Appendix: The Bosanquet formula and its correction for nonequimolar reaction

1. Premises and conventions

A binary ideal gas of species A (reactant) and B (carrier and gaseous product) fills a straight cylindrical hole of diameter d, closed at its bottom. The coordinate z runs from the mouth into the hole. All quantities are averages over the cross-section.

Symbols: p is the total pressure, T the temperature, R the gas constant, c = p/(RT) the molar density, x_A and x_B = 1 − x_A the mole fractions, and p_A = x_A p the partial pressure of A. The molar flux N_A = c x_A v_A is measured relative to the wall and is positive into the hole, where v_A is the mean axial velocity of A; the same holds for B. The molecular masses are m_A and m_B.

The premises are:

(a) The state is steady, T is uniform, the walls are fixed, and no reaction occurs in the gas.
(b) At the walls and the bottom, one molecule of A gives solid and ν molecules of B.
(c) Inertia and external forces are omitted from the momentum balance of each species.
(d) The friction between gas and wall is that of a long, nonreacting cylinder with diffuse reflection.
(e) Viscous flow and diffusion combine as in the dusty-gas model: the wall friction on a species is proportional to its velocity relative to the viscous velocity u.

The effective diffusivity D_A is defined on the partial-pressure gradient:

N_A = −(D_A/RT) dp_A/dz.   (1)

This choice matters, because a reacting hole generally has a gradient of total pressure as well (Section 5).

2. The flux ratio set by the reaction

Let r be the molar consumption rate of A per unit wall area. A cylinder has wall area 4/d per unit volume, so steady species balances give

dN_A/dz = −4r/d,   dN_B/dz = +4νr/d.

Hence N_B + νN_A does not depend on z. At the bottom, the consumption of A at a rate r_b per unit area requires N_A = r_b and N_B = −νr_b, so this constant is zero. At every depth, therefore,

N_B = −νN_A.

With the definition

b = 1 + N_B/N_A,   (2)

it follows that b = 1 − ν. The algebra below uses N_B = (b − 1)N_A and holds for any flux ratio with N_A ≠ 0.

3. The two wall coefficients

Knudsen coefficient. Consider species A alone, in free-molecular flow, with number density n(z) and a uniform gradient n′. The wall re-emits molecules diffusely with the density of the place of emission. A molecule that crosses the section at z at an angle θ to the axis, after a flight of length ℓ, left the wall at z − ℓ cos θ, where the density is n − n′ℓ cos θ. The number flux per unit solid angle along its direction is this density times v̄_A/(4π), where v̄_A = √(8k_B T/(πm_A)) is the Maxwellian mean speed.

The axial flux at a point of the section is the integral of this quantity times cos θ over all directions. The term in n vanishes because cos θ is odd about θ = π/2. What remains is

J = −(v̄_A n′/4π) ∫∫ ℓ cos²θ sin θ dθ dφ.

If s is the projection of the flight on the cross-section, then ℓ = s/sin θ. The integral over θ becomes ∫₀^π cos²θ dθ = π/2, leaving ∫ s dφ.

This last integral is averaged over the disc of radius a = d/2. For a fixed direction φ, the chord at distance y from the centre has length 2√(a² − y²). Integrating the distance s to one end along this chord gives half its squared length, 2(a² − y²). The mean of s is therefore

(1/πa²) ∫ from −a to a of 2(a² − y²) dy = 8a/(3π),

and the mean of ∫ s dφ is 2π times this, or 16a/3. The mean flux is

J = −(v̄_A n′/4π)(π/2)(16a/3) = −(2a/3) v̄_A n′.

The Knudsen coefficient is thus

D_KA = d v̄_A/3,   (3)

and likewise D_KB = d v̄_B/3. Their ratio is D_KB/D_KA = √(m_A/m_B).

The assumed wall emission is consistent: the flux onto a wall element is an average of n − n′ℓ cos θ in which the gradient term again cancels by symmetry, so arrival and emission balance.

Viscous coefficient. Poiseuille flow with no slip has the profile −(dp/dz)(a² − ρ²)/(4η), where η is the viscosity and ρ the distance from the axis. Its mean over the section is

u = −(B₀/η) dp/dz,   B₀ = a²/8 = d²/32.   (4)

4. Momentum balance of each species

The force per unit volume from the partial-pressure gradient of A is balanced by friction with the wall and with B:

−dp_A/dz = p_A(v_A − u)/D_KA + p x_A x_B(v_A − v_B)/D_AB.   (5)

The first term agrees with equation (3): for A alone in free-molecular flow, u is absent and equation (5) gives N_A = −(D_KA/RT) dp_A/dz. The second term defines the binary diffusivity D_AB at the local temperature and pressure. Without walls, at uniform p and with N_B = −N_A, it reduces to Fick's law N_A = −cD_AB dx_A/dz.

Dividing by RT and inserting the fluxes gives

−(1/RT) dp_A/dz = (N_A − c x_A u)/D_KA + (x_B N_A − x_A N_B)/D_AB.   (6)

The numerator of the last term is

x_B N_A − x_A N_B = N_A − x_A(N_A + N_B) = N_A(1 − b x_A).   (7)

The equation for B follows by exchanging the labels. Its A–B friction term is the negative of the one in equation (6), as Newton's third law requires.

5. The total-pressure gradient

Adding the two species equations removes the mutual friction:

−(1/RT) dp/dz = N_A/D_KA + N_B/D_KB − c u S,   S = x_A/D_KA + x_B/D_KB.

Define β = pB₀/η, which has the dimension of a diffusivity. Equation (4) then gives c u = −(β/RT) dp/dz. Collecting the pressure gradient on the left and using N_B = (b − 1)N_A yields

−(1/RT) dp/dz = G N_A,   G = [1/D_KA + (b − 1)/D_KB]/(1 + βS).   (8)

The pressure is uniform if and only if G = 0, which means

N_B/N_A = −D_KB/D_KA = −√(m_A/m_B).   (9)

This is Graham's law of diffusion. A reaction fixes the flux ratio at −ν instead. Uniform pressure and reaction stoichiometry are therefore compatible only if ν = √(m_A/m_B). In particular, equimolar counterdiffusion (ν = 1) is isobaric in this model only for equal masses.

6. The effective diffusivity

From equation (8), c u = βG N_A. Substituting this and equation (7) into equation (6) gives

−(1/RT) dp_A/dz = N_A [1/D_KA + (1 − b x_A)/D_AB − x_A βG/D_KA].

Comparison with definition (1) gives the general result

1/D_A = 1/D_KA + (1 − b x_A)/D_AB − x_A βG/D_KA.   (10)

The last term is the contribution of viscous flow. It vanishes if viscous flow is omitted (β = 0) or if the pressure is uniform (G = 0). In either case

1/D_A = 1/D_KA + (1 − b x_A)/D_AB.   (11)

With β = 0, b may take any value and the pressure gradient follows from equation (8). With uniform pressure and β ≠ 0, b is restricted to 1 − √(m_A/m_B).

Bosanquet's formula is

1/D_Bos = 1/D_KA + 1/D_AB.   (12)

It follows from the preceding results in two ways:

Dilute reactant. For x_A → 0 at fixed b and β, both composition-dependent terms of equation (10) vanish. The formula then holds for any stoichiometry, with or without viscous flow.

Equimolar counterdiffusion. For b = 0 and β = 0, equation (11) becomes equation (12) at any x_A. With β ≠ 0 and unequal masses, G differs from zero and the viscous term remains at finite x_A.

The size of the stoichiometric correction follows by subtracting equation (12) from equation (11) and multiplying by D_Bos:

D_Bos/D_A = 1 − b x_A θ,   θ = D_Bos/D_AB = D_KA/(D_KA + D_AB).   (13)

The condition for using Bosanquet's formula without viscous flow is thus |b| x_A θ ≪ 1. Since θ lies between 0 and 1, |b| x_A ≪ 1 is sufficient but not necessary. For b < 0, where the reaction releases more gas molecules than it consumes, the correction lowers D_A: the net outflow of gas opposes the entering reactant.

7. Conversion to a mole-fraction gradient

A second diffusivity D_x can be defined by N_A = −cD_x dx_A/dz. Since p_A = x_A p,

dp_A/dz = p dx_A/dz + x_A dp/dz.

Dividing by −RT and using equations (1) and (8) gives N_A/D_A = N_A/D_x + x_A G N_A, and hence

1/D_x = 1/D_A − x_A G.   (14)

The two diffusivities coincide for uniform pressure and in the dilute limit. Otherwise, a value of D_A from equation (10) must be combined with the partial-pressure gradient.

8. Numerical illustration: dilute SiH₄ in H₂

Consider the surface reaction SiH₄ → Si(s) + 2 H₂ in a hole of diameter 1000 nm at a local pressure of 1000 Pa, a temperature of 900 K and a local silane mole fraction of 0.02. Here A is SiH₄ and B is H₂, so ν = 2 and b = −1. The masses are 32.12 amu and 2.016 amu. Two model parameters are assumed at these conditions: D_AB = 400 cm²/s and η = 2 × 10⁻⁵ Pa s. The results below are those of this model.

Wall coefficients. Equation (3) gives D_KA = 2.57 cm²/s for silane and D_KB = 10.2 cm²/s for hydrogen. Equation (4) gives β = 0.0156 cm²/s.

Bosanquet value. Equation (12) gives D_Bos = 2.5511 cm²/s. The weight of molecular diffusion in the total resistance is θ = 0.00638, so collisions with the wall dominate.

Correction. Multiplying equation (10) by D_Bos gives

D_Bos/D_A − 1 = −b x_A θ − x_A βG D_Bos/D_KA.

The stoichiometric term is +1.28 × 10⁻⁴ and the viscous term is −6.02 × 10⁻⁵. Their sum is 6.73 × 10⁻⁵, and the corrected diffusivity is D_A = 2.5509 cm²/s. The viscous term cancels part of the stoichiometric one, so both have to be kept when the correction itself is wanted.

The hole diameter d is varied in the figure, which shows the magnitudes of the two terms and their sum at fixed p = 1000 Pa, T = 900 K, x_A = 0.02, D_AB = 400 cm²/s and η = 2 × 10⁻⁵ Pa s. In narrow holes both terms grow in proportion to d, so the viscous term cancels a nearly constant share of the stoichiometric one. In wide holes the viscous term passes through a maximum and falls, and the sum approaches the stoichiometric term.

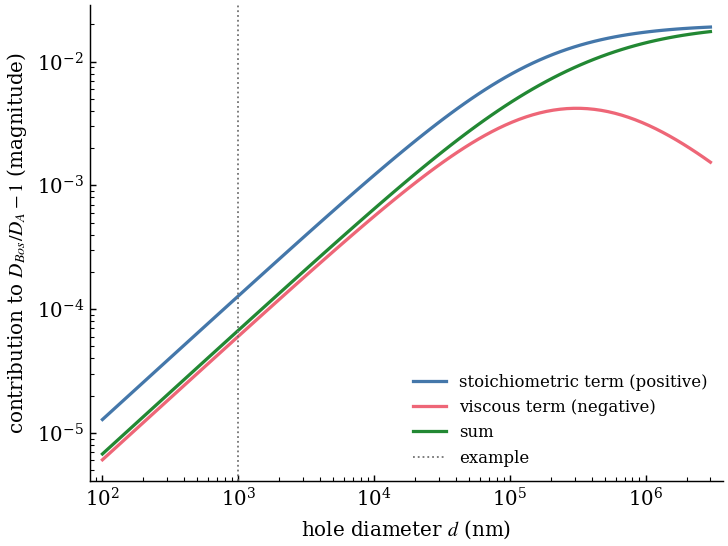

Pressure gradient. Uniform pressure would require N_B/N_A = −3.99 by equation (9), whereas the reaction imposes −2. Equations (1) and (8) give dp/dp_A = G D_A = 0.495. The total pressure therefore falls into the hole along with the silane partial pressure, although the reaction releases two gas molecules for each one consumed.

Mole-fraction basis. Equation (14) gives D_x = 2.5764 cm²/s, which exceeds D_A by 1.00 percent. In this example the choice of driving gradient changes the coefficient more than the correction to Bosanquet's formula does.